Oxygen in a Czochralski melt with a nearly non-dissolving liner

Question

A silicon crystal is pulled from a melt whose liner releases almost no oxygen. Which way, and how far, does the oxygen concentration move when the liner, the evaporation, the growth speed, the segregation or the feed is changed?

Model and balance

The melt has volume V and is well mixed, with C oxygen atoms per unit volume. Solid and melt have equal densities. A crystal of cross-section A_x grows at speed v and takes up oxygen at concentration k₀C, where k₀ is the segregation coefficient. Oxygen-free silicon is fed at the volume rate vA_x, which keeps V and all areas constant.

The liner, of wetted area A_c, supplies the flux k_c(C_sat − C), where C_sat is the concentration in equilibrium with it. The free surface, of area A_s, loses the oxygen flux k_sC as SiO. The gas is taken to be free of SiO, so none returns. We treat k_c, k_s, k₀ and v as independent parameters.

Define three conductances, each a volume per time: G_c = k_cA_c, G_s = k_sA_s and G_x = k₀vA_x. Their sum is G. Conservation of oxygen gives

d(VC)/dt = G_c(C_sat − C) − G_sC − G_xC.   (1)

At constant V, C relaxes with time constant V/G to the steady value

C_m = k_cA_cC_sat/(k_cA_c + k_sA_s + k₀vA_x).   (2)

The crystal then contains C_x = k₀C_m.

Let w_c = G_c/G, w_s = G_s/G and w_x = G_x/G be the shares of the three paths. Equation (2) can be written as C_m = (1 − w_c)G_cC_sat/(G_s + G_x). As k_c approaches zero, so does w_c. The liner then acts as a fixed source of strength G_cC_sat, and the surface and the crystal act as two parallel drains. The predictions below use this picture.

Multiplying one conductance by λ multiplies G by 1 + (λ − 1)w, where w is that conductance's share. The ratio r of the new C_m to the old is therefore

r = λ/[1 + (λ − 1)w_c] for a change of G_c,   (3)

r = 1/[1 + (λ − 1)w] for a change of G_s or G_x.   (4)

Reference case

All of these values are assumed, and the results belong to this model furnace:

Liner: k_c = 10⁻⁶ cm/s, A_c = 6000 cm², C_sat = 2 × 10¹⁸ cm⁻³
Surface: k_s = 0.002 cm/s, A_s = 2500 cm²
Crystal: k₀ = 0.8, v = 0.002 cm/s, A_x = 300 cm²
Melt: V = 50000 cm³

The shares are w_c = 0.109 %, w_s = 91.1 % and w_x = 8.75 %, so evaporation is the main drain. Equation (2) gives C_m = 2.19 × 10¹⁵ cm⁻³ and C_x = 1.75 × 10¹⁵ cm⁻³. Each change below starts from this state.

Equations (3) and (4), with these shares, give the ratio r plotted against λ as one conductance is scaled and the other two keep their reference values. The melt concentration is almost proportional to G_c, because w_c is so small, and nearly inversely proportional to G_s as long as evaporation remains the main drain. It responds only weakly to G_x, since the crystal's share is just 8.75 % in the reference state.

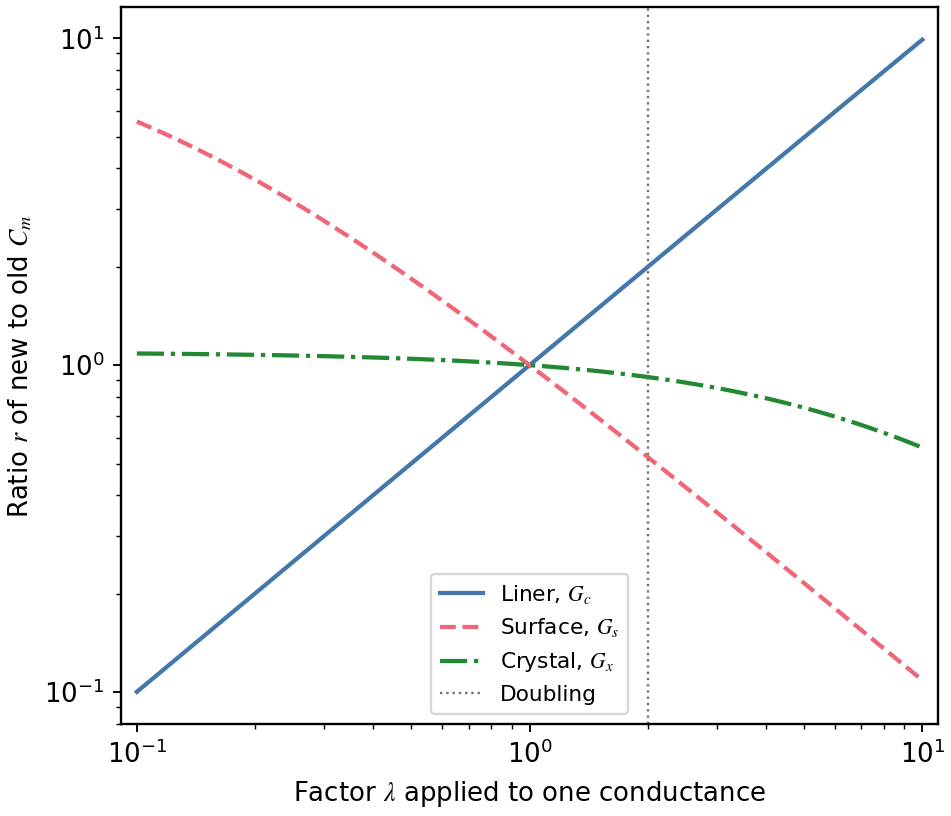

1. Double k_c

Prediction. The melt is far below saturation, so the extra oxygen barely reduces the driving difference C_sat − C. The concentration should almost double.

Calculation. Equation (3) gives r = 2/(1 + w_c), a rise of 99.8 %. For a dissolving wall with an assumed k_c = 0.001 cm/s, w_c would be 52.3 % and the same doubling would give a rise of 31.4 %. The nearly proportional response thus comes from the small w_c.

2. Double k_s

Prediction. The source stays fixed while the main drain doubles. The concentration should fall by almost half.

Calculation. Equation (4) gives r = 1/(1 + w_s), a fall of 47.7 %.

3. Double v, with the feed following

Prediction. The smaller drain doubles. The concentration should fall by roughly that drain's share, w_x.

Calculation. Equation (4) gives r = 1/(1 + w_x), a fall of 8.05 % in both melt and crystal.

4. Double k_c and k_s together

Prediction. Equation (2) depends on ratios of conductances, so doubling G_c and G_s is equivalent to halving G_x. The effects of changes 1 and 2 should largely cancel, leaving a rise of about w_x/2.

Calculation. Equation (4) with λ = 1/2 gives r = 1/(1 − w_x/2), a rise of 4.57 %.

5. Halve k₀

Prediction. G_x is halved, so the melt gains a little oxygen. The crystal takes half as large a fraction of that concentration, so its content should fall by almost half.

Calculation. C_m rises by 4.57 %, as in change 4. C_x is multiplied by r/2 and falls by 47.7 %.

6. Stop the feed

Prediction. The feed was diluting the melt. Without it, and with the areas held at their reference values, the level toward which the concentration moves should rise by roughly the fraction vA_x/G.

Calculation. Now dV/dt = −vA_x, so d(VC)/dt = V dC/dt − vA_xC. Equation (1) becomes

V dC/dt = G_cC_sat − [G_c + G_s + (k₀ − 1)vA_x]C.

While the bracket is positive, C moves toward the level

C_b = G_cC_sat/[G_c + G_s + (k₀ − 1)vA_x].   (5)

At the reference areas, C_b lies 12.3 % above C_m. The response to growth speed also changes sign: with k₀ < 1 the crystal rejects oxygen into a shrinking melt, and doubling v raises C_b by 2.52 %.

7. Set k_c to zero

Prediction. With no source and the feed running, the steady concentration is zero. The oxygen already present should drain on a time scale given by the melt volume divided by the total drain conductance.

Calculation. Equation (1) reduces to V dC/dt = −(G_s + G_x)C. Starting from the reference state, C = C_m exp(−t/τ), with τ = V/(G_s + G_x) = 9120 s. The oxygen content of newly grown crystal falls tenfold in each interval τ ln 10, during which the crystal lengthens by vτ ln 10 = 42.0 cm.